### The model

**Student:** The claim is that the susceptibility of a lattice $\phi^4$ crystal diverges with an exponent $\gamma\ge1$, at least as fast as in mean-field theory. How can that be proved without solving the model?

**Lecturer:** By showing that one correlation function has a fixed sign, and turning that sign into a limit on how fast the susceptibility can grow. Take a hypercubic lattice in $d$ dimensions with periodic boundaries, even side $L\ge4$ and $N=L^d$ sites, each with $q=2d$ neighbours. Each cell of the uniaxial crystal carries one real displacement $\phi_x$ along the axis, and the potential energy is

$$U=\sum_x\left(-\frac A2\phi_x^2+\frac B4\phi_x^4\right)+\frac C2\sum_{\langle xy\rangle}(\phi_x-\phi_y)^2 ,$$

with each nearest-neighbour bond counted once. The statistics are classical and there is no external field. The constants $A$, $B$, $C$ are positive and independent of temperature. By displacive I mean $A<qC$: with its neighbours held at zero, a cell sits in a single well.

Multiply out the squares and put $\phi_x=(k_BT/B)^{1/4}s_x$. The Boltzmann weight becomes $e^{-S}$, with

$$S=\sum_x\left(\frac a2s_x^2+\frac14s_x^4\right)-K\sum_{\langle xy\rangle}s_xs_y , \tag{1}$$

$$K=\frac{C}{\sqrt{Bk_BT}},\qquad a=\kappa K,\qquad \kappa=q-\frac AC>0 .$$

We first treat $a$ and $K\ge0$ as independent and vary $K$ at fixed $a$; afterwards we restore $a=\kappa K$.

Since $S$ is unchanged when all $s_x$ change sign, averages of an odd number of them vanish. Define

$$G(x,y)=\langle s_xs_y\rangle,\qquad \chi_L=\sum_xG(0,x)=\frac1N\Big\langle\Big(\sum_xs_x\Big)^2\Big\rangle>0 ,$$

where the second form uses translation invariance. Adding $-f\sum_x\phi_x$ to $U$ and differentiating at $f=0$ gives the response to a uniform force,

$$\chi_\phi=\frac{\partial\langle\phi_0\rangle}{\partial f}=\frac1{k_BT}\sum_x\langle\phi_0\phi_x\rangle=\frac{K\chi_L}{C}.$$

### The Lebowitz inequality

**Student:** Which correlation function has the fixed sign?

**Lecturer:** The connected four-point function,

$$u_4(w,x,y,z)=\langle s_ws_xs_ys_z\rangle-G(w,x)G(y,z)-G(w,y)G(x,z)-G(w,z)G(x,y).$$

The Lebowitz inequality states that $u_4\le0$ for any four sites, distinct or not.

**Student:** That is a difference of averages. I don't see why either side should win.

**Lecturer:** We turn it into a single average. Take four independent copies $s^{(1)},\dots,s^{(4)}$ of the system, and at each site change variables:

$$\begin{pmatrix}\xi\\ \eta\\ \zeta\\ \omega\end{pmatrix}=\frac12\begin{pmatrix}1&1&1&1\\ 1&1&-1&-1\\ 1&-1&1&-1\\ -1&1&1&-1\end{pmatrix}\begin{pmatrix}s^{(1)}\\ s^{(2)}\\ s^{(3)}\\ s^{(4)}\end{pmatrix}.$$

The transformation is orthogonal, and the four signs in each column multiply to $-1$. Orthogonality preserves the volume element and the scalar products:

$$\sum_is_x^{(i)}s_y^{(i)}=\xi_x\xi_y+\eta_x\eta_y+\zeta_x\zeta_y+\omega_x\omega_y .$$

For the quartic term, invert the transformation with the transposed matrix and expand. Terms such as $\xi^3\eta$ and $\xi^2\eta\zeta$ cancel because the rows are orthogonal. The term $\xi\eta\zeta\omega$ receives $-4!/2^4$ from each of the four copies. Hence

$$\sum_i\big(s^{(i)}\big)^4=P-6\,\xi\eta\zeta\omega ,$$

$$P=\tfrac14(\xi^4+\eta^4+\zeta^4+\omega^4)+\tfrac32(\xi^2\eta^2+\xi^2\zeta^2+\xi^2\omega^2+\eta^2\zeta^2+\eta^2\omega^2+\zeta^2\omega^2).$$

The joint weight of the four copies is therefore

$$\prod_x\rho_x\;\exp\Big[\tfrac32\sum_x\xi_x\eta_x\zeta_x\omega_x+K\sum_{\langle xy\rangle}(\xi_x\xi_y+\eta_x\eta_y+\zeta_x\zeta_y+\omega_x\omega_y)\Big], \tag{2}$$

where $\rho=\exp[-\tfrac a2(\xi^2+\eta^2+\zeta^2+\omega^2)-\tfrac14P]$ is positive and even in each variable separately.

Now average any monomial in the new variables, expanding the exponential in (2) as a power series. Every coefficient is non-negative, because $K\ge0$. Every term factorises into single-site integrals of $\rho$ times powers of $\xi,\eta,\zeta,\omega$. Such an integral is zero if any power is odd and positive if all are even. So every monomial has a non-negative average.

**Student:** Two objections. A negative $a$ would make a double well. And the variables are unbounded, so why may you integrate the series term by term?

**Lecturer:** The sign of $a$ changes neither the positivity nor the evenness of $\rho$. As for the series, the sum of the absolute values of its terms is the original integrand with each variable replaced by its modulus. Its integral is $(2^4)^N$ times the original integral over the region where all variables are positive. That is finite, since the quartic term in (1) dominates the quadratic ones at large $s$. Dominated convergence then permits the interchange.

**Student:** And which monomial gives $u_4$?

**Lecturer:** Take $\xi_w\eta_x\zeta_y\omega_z$, and write its four-copy average with double brackets. When it is multiplied out, each factor selects a copy, and each term carries $1/2^4$ and a sign. A term vanishes on averaging if some copy occurs an odd number of times. Two kinds of term survive.

If all four factors select the same copy, the sign is the column product $-1$. The four copies together give $-\tfrac14\langle s_ws_xs_ys_z\rangle$.

If $w,x$ select copy $i$ and $y,z$ select a different copy $j$, the sign is $b_ic_j$. Here $b_i$ is the product of the upper two signs in column $i$, and $c_j$ that of the lower two in column $j$. Orthogonality gives $\sum_ib_i=0$, so

$$\sum_{i\ne j}b_ic_j=\sum_ib_i\sum_jc_j-\sum_ib_ic_i=0+4 .$$

These terms give $+\tfrac14G(w,x)G(y,z)$, and the other two pairings work in the same way. Altogether

$$u_4(w,x,y,z)=-4\,\langle\!\langle\xi_w\eta_x\zeta_y\omega_z\rangle\!\rangle\le0 . \tag{3}$$

The premises used were zero field, $K\ge0$ and a positive quartic coefficient.

### The differential inequality

**Student:** The susceptibility is a sum of two-point functions. Where does a four-point function enter?

**Lecturer:** Through the derivative. Differentiating an average with respect to $K$ gives its covariance with the bond sum in (1):

$$\frac{\partial\chi_L}{\partial K}=\sum_x\sum_{\langle yz\rangle}\big[\langle s_0s_xs_ys_z\rangle-G(0,x)G(y,z)\big].$$

The bracket equals $u_4(0,x,y,z)+G(0,y)G(z,x)+G(0,z)G(y,x)$. By (3), dropping $u_4$ cannot lower it. The two remaining products are the two orientations of the bond, so together they make a sum over all sites $y$ and all neighbours $z$ of $y$:

$$\frac{\partial\chi_L}{\partial K}\le\sum_yG(0,y)\sum_{z\text{ next to }y}\;\sum_xG(z,x)=q\chi_L^2 . \tag{4}$$

By translation invariance the innermost sum is $\chi_L$; the middle one supplies $q$, and the outer one another $\chi_L$.

**Student:** I'd like a check that no factor of two went astray in the bond counting.

**Lecturer:** Remove the quartic term and take $a>qK$. The weight is then Gaussian, so $u_4=0$ by Wick's theorem, and (4) must be an equality. The uniform mode has stiffness $a-qK$, so $\chi_L=1/(a-qK)$, whose derivative is indeed $q\chi_L^2$.

### Integrating the inequality

**Student:** You want to integrate from the point where the susceptibility diverges. But $\chi_L$ is finite at every $K$, and in the infinite system you haven't shown that a derivative exists.

**Lecturer:** So we integrate first and take the limit afterwards. Dividing (4) by $\chi_L^2$ gives $\partial(1/\chi_L)/\partial K\ge-q$. For $0\le K_1<K_2$, therefore,

$$\frac1{\chi_L(K_1)}\le\frac1{\chi_L(K_2)}+q(K_2-K_1).$$

The last term does not depend on $L$. Define $\chi=\limsup_{L\to\infty}\chi_L$, which may be infinite, and from now on let $\chi_\phi=K\chi/C$. Then $1/\chi=\liminf(1/\chi_L)$, and taking the lower limit on both sides gives

$$\frac1{\chi(K_1)}\le\frac1{\chi(K_2)}+q(K_2-K_1), \tag{5}$$

with $1/\infty=0$.

Define $K_c$ as the infimum of the couplings at which $\chi=\infty$, and take as a premise, for now, that there are such couplings. Put $K_1=K<K_c$, and let $K_2$ tend to $K_c$ through values where $\chi$ is infinite. The first term on the right of (5) is zero for all of them, so

$$\chi(K)\ge\frac1{q(K_c-K)},\qquad 0\le K<K_c . \tag{6}$$

**Student:** An upper bound on the slope has become a lower bound on $\chi$. Isn't that backwards?

**Lecturer:** Follow $1/\chi$. It has to reach zero, and it cannot fall faster than with slope $-q$. At a distance $K_c-K$ from its destination it can therefore be no higher than $q(K_c-K)$. In particular, $\chi$ cannot stay bounded below $K_c$ and then jump to infinity.

Now define the exponent by

$$\gamma=\lim_{K\uparrow K_c}\frac{\ln\chi}{\ln[1/(K_c-K)]}.$$

By (6), $\ln\chi\ge\ln[1/(K_c-K)]-\ln q$. The denominator is positive near $K_c$ and grows without bound, so the term $\ln q$ drops out of the ratio:

$$\gamma\ge1 .$$

If the limit does not exist, the same bound holds for the lower limit.

**Student:** And integrating from $K=0$ gives $K_c\ge1/q$?

**Lecturer:** That needs a site variable of unit variance. At $K=0$ the sites are independent, so $\chi(0)$ is the single-site variance

$$v(a)=\frac{\int_{-\infty}^{\infty}s^2e^{-as^2/2-s^4/4}\,ds}{\int_{-\infty}^{\infty}e^{-as^2/2-s^4/4}\,ds}.$$

With $K_1=0$ and $K_2=K$, (5) reads $1/\chi\ge1/v-qK$. Hence

$$\chi(K)\le\frac{v}{1-qKv}\quad\text{for }qKv<1,\qquad K_c\ge\frac1{qv}. \tag{7}$$

In terms of $s/\sqrt v$ the coupling is $Kv$, and its critical value is at least $1/q$.

Mean-field theory replaces the neighbours of a site by their average. With a term $-h\sum_xs_x$ added to $S$, it gives $\langle s\rangle=v(h+qK\langle s\rangle)$ to linear order, so its susceptibility is $v/(1-qKv)$, with exponent 1. Thus the mean-field susceptibility is an upper bound, and the mean-field critical coupling a lower bound.

**Student:** Then $\chi$ lies between two simple poles. Doesn't that force $\gamma=1$?

**Lecturer:** It would if the poles coincided. But (7) has its pole at $1/(qv)$, which may lie below $K_c$, and it puts no upper bound on $\chi$ between the two.

### From coupling to temperature

**Student:** Cooling the crystal changes $a$ as well as $K$. Your exponent belongs to a path that the crystal doesn't follow.

**Lecturer:** Along its path $a=\kappa K$ there is one more term:

$$\frac{d\chi_L}{dK}=\frac{\partial\chi_L}{\partial K}-\frac\kappa2\sum_{x,y}\big[\langle s_0s_xs_y^2\rangle-\langle s_0s_x\rangle\langle s_y^2\rangle\big].$$

To find its sign, take two copies, $s=(p+r)/\sqrt2$ and $s'=(p-r)/\sqrt2$. Then $s^2+s'^2=p^2+r^2$ and $s^4+s'^4=\tfrac12(p^4+6p^2r^2+r^4)$ are even in $p$ and in $r$, while each bond contributes $K(p_xp_y+r_xr_y)$ to the exponent. The same expansion as before makes all monomial averages non-negative. With double brackets now for two copies, the square bracket above equals

$$\tfrac12\langle\!\langle(s_0s_x-s_0's_x')(s_y^2-s_y'^2)\rangle\!\rangle=\langle\!\langle(p_0r_x+r_0p_x)\,p_yr_y\rangle\!\rangle\ge0 .$$

This is a case of Griffiths' second inequality. The displacive premise makes $\kappa$ positive, so the extra term cannot be positive, and $d\chi_L/dK\le q\chi_L^2$ holds along the path. So do (5) and (6).

Let $T_c$ be the supremum of the temperatures at which $\chi=\infty$, and $K_*$ the corresponding coupling. Since $K_*/K=\sqrt{T/T_c}$, we have for $T>T_c$

$$\chi_\phi\ge\frac{K}{qC(K_*-K)}=\frac1{qC\big(\sqrt{T/T_c}-1\big)}\ge\frac{2T_c}{qC\,(T-T_c)}. \tag{8}$$

The last step uses $\sqrt{1+t}\le1+t/2$ with $t=(T-T_c)/T_c$. So $\gamma\ge1$ holds for the divergence in $T-T_c$ too.

**Student:** And what does (7) say about $T_c$, when $v$ itself depends on temperature?

**Lecturer:** Apply it at each temperature with that temperature's value of $a$: then $\chi$ is finite wherever $qKv(\kappa K)<1$. Put $\sigma=\sqrt K\,s$. The product $Kv(\kappa K)$ is the mean of $\sigma^2$ in the weight $\exp[-\kappa\sigma^2/2-(\sigma^2/K)^2/4]$. Its derivative with respect to $K$ is half the covariance of $\sigma^2$ and $\sigma^4$, divided by $K^3$, which is positive because both increase with $|\sigma|$. So $qKv$ rises from zero at small $K$ to $q/\kappa>1$ at large $K$, and equals 1 at a single coupling $K_0$. Therefore

$$T_c\le T_0=\frac{C^2}{Bk_BK_0^2},\qquad qK_0\,v(\kappa K_0)=1 . \tag{9}$$

### Whether there is a transition

**Student:** All of this is empty if $\chi$ never diverges. You left that as a premise.

**Lecturer:** For $d=3$ we can remove it with the infrared bound of Fröhlich, Simon and Spencer. It holds for nearest-neighbour coupling $K>0$ on a periodic lattice of even side, with a single-site weight that decays faster than any Gaussian. For the allowed wave vectors $k\ne0$ it states

$$\hat G(k)=\sum_xG(0,x)e^{ik\cdot x}\le\frac1{K\varepsilon(k)},\qquad\varepsilon(k)=2\sum_{\mu=1}^3(1-\cos k_\mu).$$

Integration by parts gives $\langle s_0\,\partial S/\partial s_0\rangle=1$. Written out, with the neighbour terms in Fourier form, this is

$$\langle s_0^4\rangle-(qK-a)\langle s_0^2\rangle+\frac KN\sum_k\varepsilon(k)\hat G(k)=1 .$$

The last term on the left is at most 1 by the infrared bound, so $\langle s_0^4\rangle\ge(qK-a)\langle s_0^2\rangle$. With all four sites equal, (3) says $\langle s_0^4\rangle\le3\langle s_0^2\rangle^2$. Together these give $\langle s_0^2\rangle\ge(qK-a)/3$.

On the other hand, $\hat G(0)=\chi_L$, so

$$\langle s_0^2\rangle=\frac1N\sum_k\hat G(k)\le\frac{\chi_L}N+\frac1{KN}\sum_{k\ne0}\frac1{\varepsilon(k)}.$$

Since $\varepsilon$ vanishes quadratically at $k=0$, the last sum divided by $N$ tends in three dimensions to a finite integral, Watson's integral:

$$W=\int_{[-\pi,\pi]^3}\frac{d^3k}{(2\pi)^3\,\varepsilon(k)}.$$

Thus $\liminf(\chi_L/N)\ge(qK-a)/3-W/K$, and $\chi$ is infinite whenever $K(qK-a)>3W$. At fixed $a$ this happens for large enough $K$, so $K_c$ is finite. Along the crystal's path $qK-a=KA/C$, and the condition becomes $K^2>3WC/A$. Hence

$$T_c\ge T_1=\frac{AC}{3WBk_B}. \tag{10}$$

### A model crystal

**Student:** What do these bounds amount to in numbers?

**Lecturer:** Take a simple cubic model crystal, $q=6$, with the assumed parameters $A$ = 1 eV/Å², $B$ = 100 eV/Å⁴ and $C$ = 2 eV/Å². The results belong to this model. Its on-site potential has minima at a distance $\sqrt{A/B}$ = 0.100 Å from the centre and a barrier $A^2/(4B)$ = 2.50 meV. The displacive premise holds, with $\kappa$ = 5.5.

Watson's integral is $W$ = 0.2527, so (10) gives $T_1$ = 306 K. The root in (9) is $K_0$ = 0.976, where $v$ = 0.171, and it gives $T_0$ = 487 K. The susceptibility therefore diverges at a temperature $T_c$ between 306 K and 487 K.

At $T$ = 600 K the coupling is $K$ = 0.880, and $qKv$ = 0.9835, which is below 1. Multiplying (7) by $K/C$ gives $\chi_\phi\le$ 5.0 Å²/eV. The lower bounds in (8) increase with $T_c$, so they remain valid with $T_1$ in its place, and the square-root form gives $\chi_\phi\ge$ 0.21 Å²/eV.

Finally, using $T_c\ge T_1$ in the numerator of the last form of (8), the response at every temperature above the transition obeys

$$\chi_\phi\ge\frac{\Theta}{T-T_c},$$

with $\Theta=2T_1/(qC)$ = 51.0 K Å²/eV. The response of this crystal diverges at least as fast as a Curie–Weiss law with that constant.

The two bounds on $1/\chi_\phi$ reach zero at different temperatures, $T_1$ = 306 K and $T_0$ = 487 K, and the transition lies between them. They are plotted against $T$ for the model crystal, with $A$, $B$ and $C$ fixed: above $T_c$ the true $1/\chi_\phi$ lies no lower than the mean-field curve from (7) and no higher than the square-root form of (8) with $T_1$ in place of $T_c$. The Curie–Weiss line $(T-T_1)/\Theta$ is tangent to that upper curve at $T_1$ and gives a weaker bound at higher temperatures.

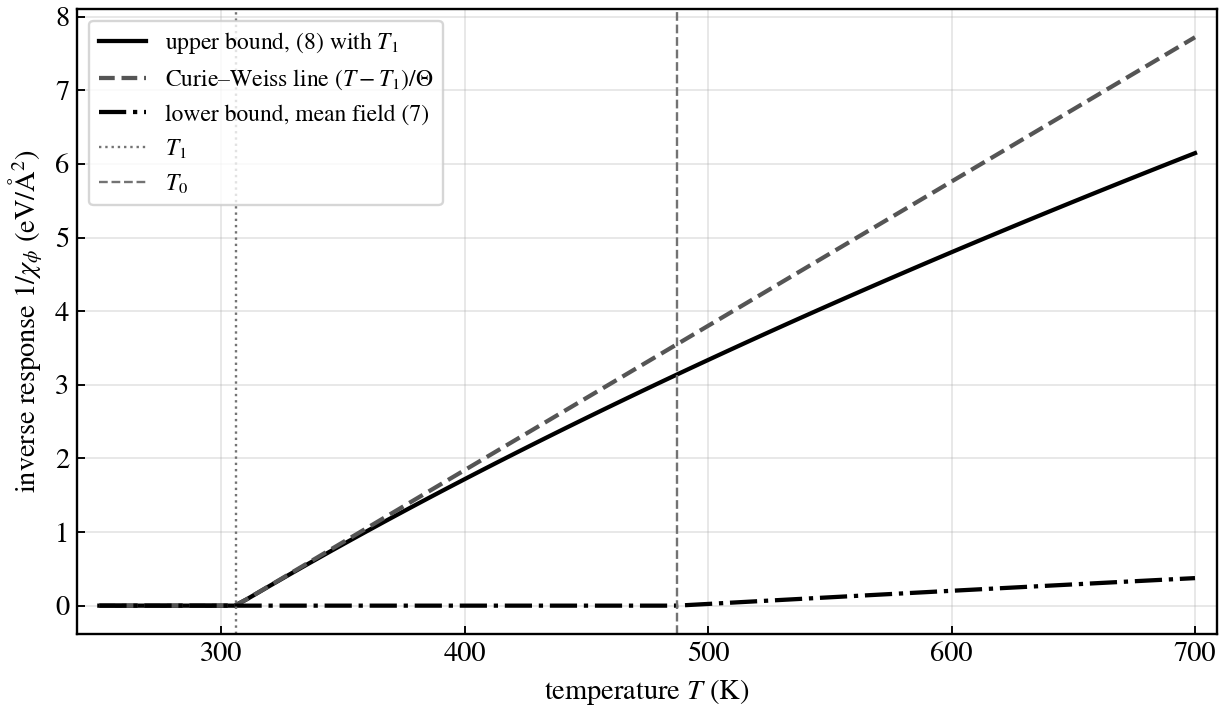

